# Mode spectrum of a confocal scanning interferometer

## Problem

A scanning interferometer analyses the light of a diode laser. Its two concave mirrors have the same radius of curvature $R=$ 10 cm and face each other across an evacuated gap of length $L$. The incoming beam excites Hermite-Gauss modes with both even and odd $N=m+n$, from $N=0$ up to $N=$ 10. All frequencies below refer to a fixed mirror spacing.

1. Find the spacing of the resonances when the cavity is confocal, $L=R$.
2. The spacer is too long by $\delta=L-R=$ 0.2 mm. How far do the even modes that coincide at $L=R$ spread apart?
3. The spread must not exceed $\Delta\nu=$ 5 MHz. Find the permitted spacing error to first order in $\delta/R$.

## Solution

### Premises

The beam is paraxial. The mirrors are ideal spheres, and their reflection phases add up to a multiple of $2\pi$ for every mode. A radius of curvature is positive for a mirror that is concave towards the gap, and $g_i=1-L/R_i$.

### Step 1: phase along the axis

With the waist at $z=0$ and Rayleigh length $z_R$, a Hermite-Gauss mode has the axial phase

$$\phi(z)=kz-(N+1)\arctan\frac{z}{z_R},\qquad k=\frac{2\pi\nu}{c}.$$

The second term is the Gouy phase. Between mirrors at $z_1<z_2$, with $L=z_2-z_1$, the arctangent grows by

$$\zeta=\arctan\frac{z_2}{z_R}-\arctan\frac{z_1}{z_R},\qquad 0<\zeta<\pi.$$

The wavefronts match the mirror surfaces, so a round trip adds $2[kL-(N+1)\zeta]$. Setting this equal to $2\pi q$ with integer $q$ gives

$$\nu_{qmn}=\frac{c}{2L}\left[q+(m+n+1)\frac{\zeta}{\pi}\right].$$

### Step 2: Gouy phase from the mirror data

The wavefront curvature is $z/(z^2+z_R^2)$. Matching it to the mirrors gives

$$\frac1{R_1}=-\frac{z_1}{z_1^2+z_R^2},\qquad \frac1{R_2}=\frac{z_2}{z_2^2+z_R^2}.$$

Inserting these into $g_i=1-L/R_i$ yields

$$g_1=\frac{z_R^2+z_1z_2}{z_1^2+z_R^2},\qquad g_2=\frac{z_R^2+z_1z_2}{z_2^2+z_R^2}.$$

The addition theorem for the cosine gives

$$\cos\zeta=\frac{z_R^2+z_1z_2}{\sqrt{(z_1^2+z_R^2)(z_2^2+z_R^2)}}.$$

Hence $\cos^2\zeta=g_1g_2$, and $\cos\zeta$ has the sign that $g_1$ and $g_2$ share:

$$\zeta=\arccos\left(\pm\sqrt{g_1g_2}\right),\quad\text{with the sign of } g_1.$$

For equal mirrors, the matching conditions have the symmetric solution $z_2=-z_1=L/2$ with $z_R^2=L(2R-L)/4$. This $z_R^2$ is positive for $0<L<2R$, a range that includes $L=R$. There $\zeta=\arccos g$ with $g=1-L/R$.

### Step 3: condition for degeneracy

Two modes with different $N$ and $N'$ coincide if $(N'-N)\zeta/\pi=q-q'$. This requires a rational $\zeta/\pi$. Conversely, if $\zeta/\pi=p/s$ with integers $p$ and $s$, raising $N$ by $s$ and lowering $q$ by $p$ leaves the frequency unchanged.

### Part 1: confocal spacing

At $L=R$, $g=0$ and $\zeta=\pi/2$, so

$$\nu_{qmn}=\frac{c}{4R}(2q+N+1).$$

Even $N$ gives odd multiples of $c/4R$, and odd $N$ gives even multiples. With both parities excited, the resonances are spaced by

$$\frac{c}{4R}=\frac{c}{4\times{}}$$ 10 cm $=$ **749 MHz**.

Modes of one parity alone are spaced by $c/2R=$ 1500 MHz.

### Part 2: spread caused by the long spacer

Now $L=$ 100.2 mm and $g=-\delta/R=$ −0.00200. Since $\arccos(-x)=\pi/2+\arcsin x$,

$$\zeta=\frac{\pi}{2}+\arcsin\frac{\delta}{R}.$$

For even $N$, the mode $(q-N/2,N)$ coincides with $(q,0)$ in the confocal cavity. Subtracting their frequencies at the new spacing leaves

$$\Delta_N=\frac{c}{2L}\,\frac{N}{\pi}\arcsin\frac{\delta}{R}.$$

| $N$ | $\Delta_N$ in MHz |
|---|---|
| 0 | 0 |
| 2 | 1.90 |
| 4 | 3.81 |
| 10 | 9.52 |

The group spreads over **9.52 MHz**, which exceeds the limit of 5 MHz. Because $\delta>0$, the higher modes lie on the high-frequency side of the fundamental. A gap that is too short reverses the sign.

### Part 3: permitted spacing error

To first order in $\delta/R$, $\arcsin(\delta/R)=\delta/R$ and $L$ in the prefactor becomes $R$. Then

$$|\Delta_N|=\frac{cN|\delta|}{2\pi R^2}
\quad\Longrightarrow\quad
|\delta|_{\max}=\frac{2\pi R^2\,\Delta\nu}{Nc}.$$

The highest mode, $N=$ 10, sets the limit. With $R=$ 10 cm, $\Delta\nu=$ 5 MHz and $c=$ 2.998 × 10⁸ m/s,

$|\delta|_{\max}=$ **0.105 mm**.

The spacer error of 0.2 mm must therefore be reduced to this value or less.

The permitted spacing error follows from the offsets $\Delta_N$ of Part 2, plotted here against $\delta$ for three even modes at fixed $R=$ 10 cm. The modes coincide with the fundamental at $\delta=0$ and fan out as the gap lengthens, the highest one fastest. The curve for $N=$ 10 reaches the limit $\Delta\nu=$ 5 MHz practically at the first-order value $|\delta|_{\max}=$ 0.105 mm, where the lower modes are still well below it.

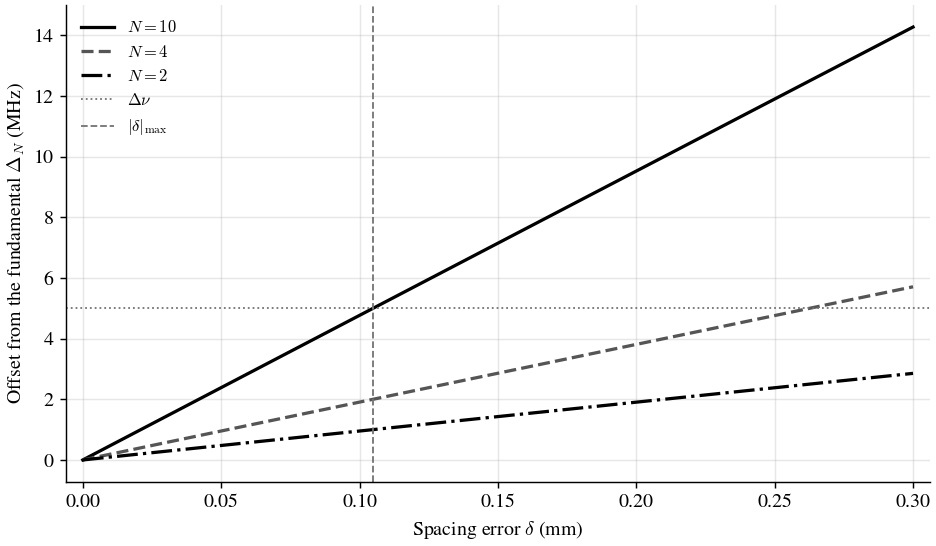

